# The Kelbg potential for direct path-integral Monte Carlo

The Kelbg potential is the effective pair potential that reproduces the diagonal thermal density matrix of two charges to first order in their interaction. It is finite at zero separation, and it therefore gives bounded weights in path-integral Monte Carlo (PIMC) for fermions with charges of both signs.

## Premises and conventions

1. Two nonrelativistic point particles with masses $m_1,m_2$ and charges $q_1,q_2$ move in unbounded three-dimensional space.
2. They interact through a uniform medium of frequency-independent relative permittivity $\varepsilon$. In SI units $V(r)=\kappa/r$ with $\kappa=q_1q_2/(4\pi\varepsilon_0\varepsilon)$, so $\kappa<0$ means attraction. In Gaussian units and in vacuum, $\kappa=q_1q_2$.
3. The inverse temperature $\beta=1/(k_BT)$ is divided into $P$ steps $\tau=\beta/P$. The step $\tau$ has the dimension of inverse energy.
4. The particles are first treated as distinguishable. Fermi statistics is imposed afterwards by antisymmetrisation.

The Hamiltonian is a sum of commuting centre-of-mass and relative parts. The pair density matrix is thus a free centre-of-mass factor times

$$\rho(\mathbf r,\mathbf r';\tau)=\langle\mathbf r|e^{-\tau H}|\mathbf r'\rangle,\qquad H=K+V,\qquad K=-\frac{\hbar^2\nabla^2}{2\mu},$$

where $\mathbf r$ is the separation and $\mu=m_1m_2/(m_1+m_2)$. For $V=0$, a Gaussian integral over plane waves gives

$$\rho_0(\mathbf r,\mathbf r';\tau)=\frac{1}{(4\pi L^2)^{3/2}}\exp\left[-\frac{|\mathbf r-\mathbf r'|^2}{4L^2}\right],\qquad L^2=\frac{\hbar^2\tau}{2\mu}.\tag{1}$$

We define the effective pair potential $U$ by

$$\rho(\mathbf r,\mathbf r';\tau)=\rho_0(\mathbf r,\mathbf r';\tau)\,e^{-\tau U(\mathbf r,\mathbf r';\tau)}.\tag{2}$$

The primitive approximation puts $V(r)$ in place of $U$ on the diagonal $\mathbf r=\mathbf r'$. For attraction the resulting weight cannot be normalised, because $\int r^2e^{\tau|\kappa|/r}\,dr$ diverges at the origin. We therefore calculate $U$ itself by perturbation theory.

To identify the expansion parameter, measure lengths in units of $L$. With $x=r/L$,

$$\tau H=-\nabla_x^2+\operatorname{sgn}(\kappa)\,\frac{\xi}{x},\qquad \xi=\frac{\tau|\kappa|}{L}=\frac{|\kappa|\sqrt{2\mu\tau}}{\hbar}.\tag{3}$$

An expansion in $V$ is an expansion in $\xi$. Our last premise is $\xi\ll1$. Since $\xi\propto P^{-1/2}$, it can be met at any given temperature by taking enough steps.

## Step 1: first order in the interaction

The product rule gives

$$\frac{d}{dt}\left[e^{-(\tau-t)K}e^{-tH}\right]=-e^{-(\tau-t)K}\,V\,e^{-tH}.$$

Integrating from $t=0$ to $t=\tau$ and setting $t=s\tau$ yields

$$e^{-\tau H}=e^{-\tau K}-\tau\int_0^1ds\;e^{-(1-s)\tau K}\,V\,e^{-s\tau H}.$$

The integral already contains one factor $V$, so to first order we may replace $H$ by $K$ inside it. Taking position matrix elements and inserting a complete set of positions $\mathbf y$ at $V$ gives $\rho=\rho_0\,[1-\tau\Phi+O(\xi^2)]$, with

$$\Phi(\mathbf r,\mathbf r')=\int_0^1ds\int d^3y\;g_s(\mathbf y)\,V(\mathbf y),\tag{4}$$

$$g_s(\mathbf y)=\frac{\rho_0(\mathbf r,\mathbf y;(1-s)\tau)\,\rho_0(\mathbf y,\mathbf r';s\tau)}{\rho_0(\mathbf r,\mathbf r';\tau)}.$$

Taking the logarithm and comparing with (2) shows that $\tau U=\tau\Phi+O(\xi^2)$. Thus $\Phi$ is the first-order effective potential.

## Step 2: the weight is a Gaussian

By (1), the two kernels in the numerator of $g_s$ have squared lengths $(1-s)L^2$ and $sL^2$. Completing the square in their combined exponent gives

$$\frac{|\mathbf r-\mathbf y|^2}{1-s}+\frac{|\mathbf y-\mathbf r'|^2}{s}=|\mathbf r-\mathbf r'|^2+\frac{|\mathbf y-\mathbf d_s|^2}{s(1-s)},\qquad \mathbf d_s=s\,\mathbf r+(1-s)\,\mathbf r'.$$

The first term on the right cancels against the exponent of the denominator. The prefactors combine to $[4\pi L^2s(1-s)]^{-3/2}$, so

$$g_s(\mathbf y)=\frac{1}{(\pi w_s^2)^{3/2}}\exp\left[-\frac{|\mathbf y-\mathbf d_s|^2}{w_s^2}\right],\qquad w_s=2L\sqrt{s(1-s)}.\tag{5}$$

This normalised Gaussian is the distribution of a free path from $\mathbf r'$ to $\mathbf r$ (a Brownian bridge) at the fraction $s$ of the step. Its centre moves along the straight line between the end points, and its width vanishes at both ends.

## Step 3: the Gaussian average of the Coulomb potential

Drop the index $s$ for the moment and write $\mathbf y=\mathbf d+\mathbf z$. By the shell theorem, the average of $1/|\mathbf d+\mathbf z|$ over the directions of $\mathbf z$ is $1/\max(d,z)$. Hence

$$\int d^3y\,\frac{g(\mathbf y)}{y}=\frac{4}{\sqrt\pi\,w^3}\left[\frac1d\int_0^dz^2e^{-z^2/w^2}dz+\int_d^\infty z\,e^{-z^2/w^2}dz\right].$$

We use $\operatorname{erf}v=(2/\sqrt\pi)\int_0^ve^{-t^2}dt$ and $\operatorname{erfc}v=1-\operatorname{erf}v$. With the prefactor included, the first term integrates by parts to

$$\frac{\operatorname{erf}(d/w)}{d}-\frac{2e^{-d^2/w^2}}{\sqrt\pi\,w},$$

and the second equals $2e^{-d^2/w^2}/(\sqrt\pi\,w)$. The exponentials cancel in the sum, and (4) becomes the off-diagonal Kelbg potential

$$\Phi(\mathbf r,\mathbf r')=\kappa\int_0^1\frac{ds}{d_s}\,\operatorname{erf}\left(\frac{d_s}{2L\sqrt{s(1-s)}}\right),\qquad d_s=|\mathbf d_s|.\tag{6}$$

## Step 4: the diagonal in closed form

For $\mathbf r'=\mathbf r$ we have $d_s=r$ for every $s$. Then

$$\Phi(r)\equiv\Phi(\mathbf r,\mathbf r)=\frac{\kappa}{r}\,G(x),\qquad G(x)=\int_0^1\operatorname{erf}\left(\frac{x}{2\sqrt{s(1-s)}}\right)ds.$$

Substitute $s=\tfrac12\left(1+u/\sqrt{1+u^2}\right)$, with $u$ running over the real line. This gives $4s(1-s)=1/(1+u^2)$ and $ds=\tfrac12(1+u^2)^{-3/2}du$. The integrand is even in $u$, so

$$G(x)=\int_0^\infty\frac{\operatorname{erf}\left(x\sqrt{1+u^2}\right)}{(1+u^2)^{3/2}}\,du.$$

For $x>0$ we may differentiate twice under the integral, because the differentiated integrands decay as Gaussians in $u$:

$$G'(x)=\frac{2}{\sqrt\pi}\int_0^\infty\frac{e^{-x^2(1+u^2)}}{1+u^2}\,du,$$

$$G''(x)=-\frac{4x}{\sqrt\pi}\,e^{-x^2}\int_0^\infty e^{-x^2u^2}du=-2e^{-x^2}.$$

Dominated convergence supplies the initial values $G(0)=0$ and $G'(0)=(2/\sqrt\pi)(\pi/2)=\sqrt\pi$. One integration gives $G'(x)=\sqrt\pi\operatorname{erfc}x$. A second, by parts, gives

$$G(x)=\sqrt\pi\,x\operatorname{erfc}x+\int_0^x2v\,e^{-v^2}dv=\sqrt\pi\,x\operatorname{erfc}x+1-e^{-x^2}.$$

The result is the **Kelbg potential**,

$$\boxed{\;\Phi(r)=\frac{\kappa}{r}\left[1-e^{-r^2/L^2}+\sqrt\pi\,\frac rL\operatorname{erfc}\left(\frac rL\right)\right],\qquad L^2=\frac{\hbar^2\tau}{2\mu}.\;}\tag{7}$$

Under premises 1 to 4 it gives the diagonal of $U$ to first order in $\xi$, for either sign of $\kappa$.

## Consequences

**Finite value at contact.** Integrating the Taylor series of $G''$ gives $G=\sqrt\pi\,x-x^2+O(x^4)$, so

$$\Phi(r)=\frac{\kappa}{L}\left[\sqrt\pi-\frac rL+O\left(\frac{r^3}{L^3}\right)\right],\qquad \Phi(0)=\frac{\sqrt\pi\,\kappa}{L}.\tag{8}$$

Since $G''<0$ and $G(0)=0$, the ratio $G(x)/x$ decreases with $x$. It is positive because $G'>0$. Therefore $|\Phi(r)|\le\sqrt\pi\,|\kappa|/L$ at every separation.

**Coulomb form at large distance.** The closed form gives $G(\infty)=1$, so $1-G(x)=\sqrt\pi\int_x^\infty\operatorname{erfc}v\,dv$. Using $\sqrt\pi\operatorname{erfc}v<e^{-v^2}/v$, and $1/v\le v/x^2$ for $v\ge x$, we find

$$0<1-\frac{\Phi(r)}{V(r)}<\frac{e^{-x^2}}{2x^2}.\tag{9}$$

Thus $\Phi$ is weaker in magnitude than the Coulomb potential and tends to it for $r\gg L$.

**An upper bound on $U$.** The Feynman–Kac formula, which holds for the Coulomb potential in three dimensions, expresses $\rho/\rho_0$ as the average of $\exp[-\tau\int_0^1V(\mathbf y(s))\,ds]$ over the Brownian bridges of Step 2. By (4), the average of the exponent is $-\tau\Phi$. Jensen's inequality for the convex exponential then gives $\rho/\rho_0\ge e^{-\tau\Phi}$, that is

$$U\le\Phi\tag{10}$$

at any value of $\xi$.

## The fermionic path weight

Consider $N$ fermions with Hamiltonian $H_N$ and pairwise Coulomb interactions. Group them into species $\sigma$ with $N_\sigma$ members each, counting different spin projections as different species. Let $A$ be the product of the antisymmetrising projectors of all species. Because $A^2=A$ and $A$ commutes with $H_N$, the operator whose trace is the partition function can be written as

$$A\,e^{-\beta H_N}=\left(A\,e^{-\tau H_N}\right)^P.$$

Step 1 applies unchanged to each factor $e^{-\tau H_N}$. Its first-order term is linear in the potential and hence a sum over pairs. In the term of the pair $ij$, the intermediate positions of the other particles and of the pair's centre of mass integrate out, because their weights are normalised Gaussians of the form (5). What remains is (6), with that pair's $\kappa_{ij}$ and $L_{ij}$. To first order, the kernel for distinguishable particles is therefore the product of the free one-particle kernels and $\exp[-\tau\sum_{i<j}\Phi_{ij}(\mathbf r_{ij},\mathbf r'_{ij})]$.

We now add a further premise, the end-point approximation

$$\Phi_{ij}(\mathbf r,\mathbf r')\;\to\;\tfrac12\left[\Phi_{ij}(r)+\Phi_{ij}(r')\right],$$

which agrees with (6) on the diagonal. The interaction then enters through $W(R)=\sum_{i<j}\Phi_{ij}(r_{ij})$, where $R$ denotes all $N$ positions. Permuting identical particles leaves $W$ unchanged, so the signed sums in $A$ act on the free kernels and turn them into determinants. A closed chain of configurations $R_1,\dots,R_P$, with $R_{P+1}=R_1$, contributes to the trace with the weight

$$\prod_{\alpha=1}^{P}\left[e^{-\tau W(R_\alpha)}\prod_\sigma\frac{\det M^{\sigma,\alpha}}{N_\sigma!}\right],\qquad M^{\sigma,\alpha}_{ij}=\rho_0^{\sigma}(\mathbf r_{i,\alpha},\mathbf r_{j,\alpha+1};\tau).\tag{11}$$

Here $\rho_0^\sigma$ is (1) with the mass of species $\sigma$ in place of $\mu$. Direct PIMC means sampling the absolute value of (11) and carrying its sign in the averages. The matrix entries are bounded, and $|W|\le\sqrt\pi\sum_{i<j}|\kappa_{ij}|/L_{ij}$. The weight is thus bounded and integrable over any finite volume.

## The next order at contact

For attraction, $U$ at $\mathbf r=\mathbf r'=0$ follows independently from the hydrogenic spectrum. Define the Bohr radius $a=\hbar^2/(\mu|\kappa|)$ and the Rydberg energy $E_X=\mu\kappa^2/(2\hbar^2)$. Then $\xi=2L/a$ and $\tau E_X=\xi^2/4$.

The bound $s$ states have energies $-E_X/n^2$ and contact densities $1/(\pi a^3n^3)$. A scattering state of wave number $k$ has the contact density of a plane wave times the Sommerfeld factor $\eta/(1-e^{-\eta})$, with $\eta=2\pi/(ka)$. Summing over all states gives

$$\rho(0,0;\tau)=\sum_{n=1}^\infty\frac{e^{\tau E_X/n^2}}{\pi a^3n^3}+\int_0^\infty\frac{k^2dk}{2\pi^2}\,\frac{\eta\,e^{-k^2L^2}}{1-e^{-\eta}}.$$

Dividing by $\rho_0(0,0;\tau)=(4\pi L^2)^{-3/2}$ and setting $p=kL$, so that $\eta=\pi\xi/p$, we obtain

$$e^{-\tau U(0)}=\sqrt\pi\,\xi^3\sum_{n=1}^\infty\frac{e^{\xi^2/(4n^2)}}{n^3}+4\sqrt\pi\,\xi\int_0^\infty\frac{p\,e^{-p^2}}{1-e^{-\pi\xi/p}}\,dp.\tag{12}$$

The bound-state sum contributes at order $\xi^3$. In the integral we use the partial-fraction expansion

$$\frac{1}{1-e^{-\eta}}=\frac1\eta+\frac12+\sum_{j=1}^\infty\frac{2\eta}{\eta^2+4\pi^2j^2}.$$

The last sum lies between $0$ and $\eta/12$, and its ratio to $\eta/12$ tends to 1 as $\eta\to0$. Dominated convergence and three Gaussian integrals then give

$$e^{-\tau U(0)}=1+\sqrt\pi\,\xi+\frac{\pi^2}{6}\xi^2+o(\xi^2),$$

and taking the logarithm,

$$-\tau U(0)=\sqrt\pi\,\xi+\frac{\pi(\pi-3)}{6}\,\xi^2+o(\xi^2).$$

The first term equals $-\tau\Phi(0)$ from (8), which confirms the contact value by a second route. The second term fixes the relative deviation at contact:

$$\delta\equiv\frac{U(0)}{\Phi(0)}-1=c\,\xi+o(\xi),\qquad c=\frac{\sqrt\pi\,(\pi-3)}{6}.\tag{13}$$

Numerically, $c$ is 0.0418.

## Illustration: an electron–hole pair in Cu₂O

We model the pair as two point charges $\pm e$ with isotropic parabolic bands. For $\varepsilon$ we take the static dielectric constant of Cu₂O, 7.5 (compiled value, Kavoulakis 1997). The exciton Rydberg energy $E_X$ is an assumed parameter, set to 0.1 eV, so the results below belong to the model.

These inputs give a reduced mass $\mu=2\hbar^2E_X/\kappa^2$ of 0.413 electron masses and a Bohr radius $a=|\kappa|/(2E_X)$ of 0.960 nm. At a temperature of 300 K, the product $\beta E_X$ is 3.87, and $\xi=2\sqrt{\beta E_X/P}$. The table lists $\Phi(0)$ from (8), $U(0)$ from (12), and the deviation $\delta$ beside its leading term from (13).

| $P$ | $L$ (nm) | $\xi$ | $\Phi(0)$ (eV) | $U(0)$ (eV) | $\delta$ (%) | $c\,\xi$ (%) |
|---|---|---|---|---|---|---|
| 1 | 1.89 | 3.93 | -0.180 | -0.221 | 22.8 | 16.5 |
| 4 | 0.944 | 1.97 | -0.360 | -0.395 | 9.67 | 8.23 |
| 16 | 0.472 | 0.983 | -0.721 | -0.753 | 4.45 | 4.11 |
| 64 | 0.236 | 0.492 | -1.442 | -1.473 | 2.14 | 2.06 |

In every row $U(0)$ lies below $\Phi(0)$, as (10) requires. The first two rows have $\xi>1$ and lie outside the premise of the expansion. As $P$ grows, $\delta$ decreases and its ratio to $c\,\xi$ approaches 1.

With 64 steps, the Kelbg potential (7) is −0.741 eV at $r=L$, where the Coulomb potential is −0.814 eV. At $r=2L$ the two differ by 0.17 %, within the bound of 0.23 % from (9). At contact, where the Coulomb potential diverges, the Kelbg potential is −1.44 eV, and the value from the full hydrogenic spectrum is 2.1 % deeper.

The Kelbg potential levels off at its finite contact value for $r\ll L$ and joins the Coulomb potential for $r\gg L$, as the logarithmic plot of $|\Phi(r)|$ and $|V(r)|$ shows for the model pair at 300 K with $P$ = 4, 16 and 64. Each fourfold increase of $P$ halves $L$ and doubles $|\Phi(0)|$, so the curve follows the Coulomb line to smaller separations. The curve for $P$ = 4 has $\xi>1$ and is included only for comparison.

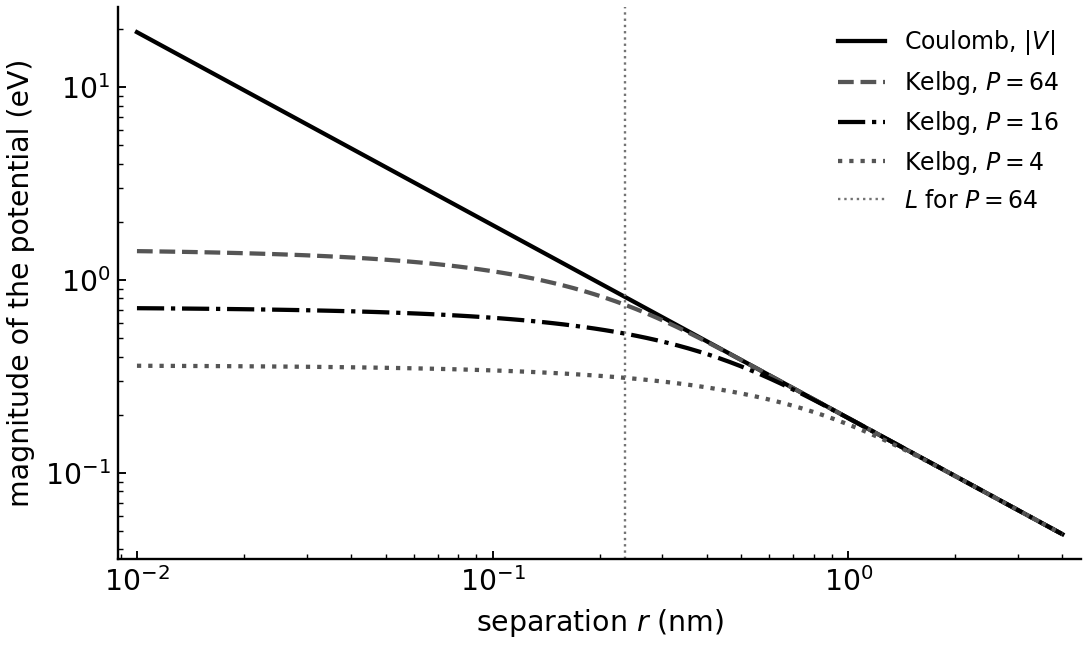

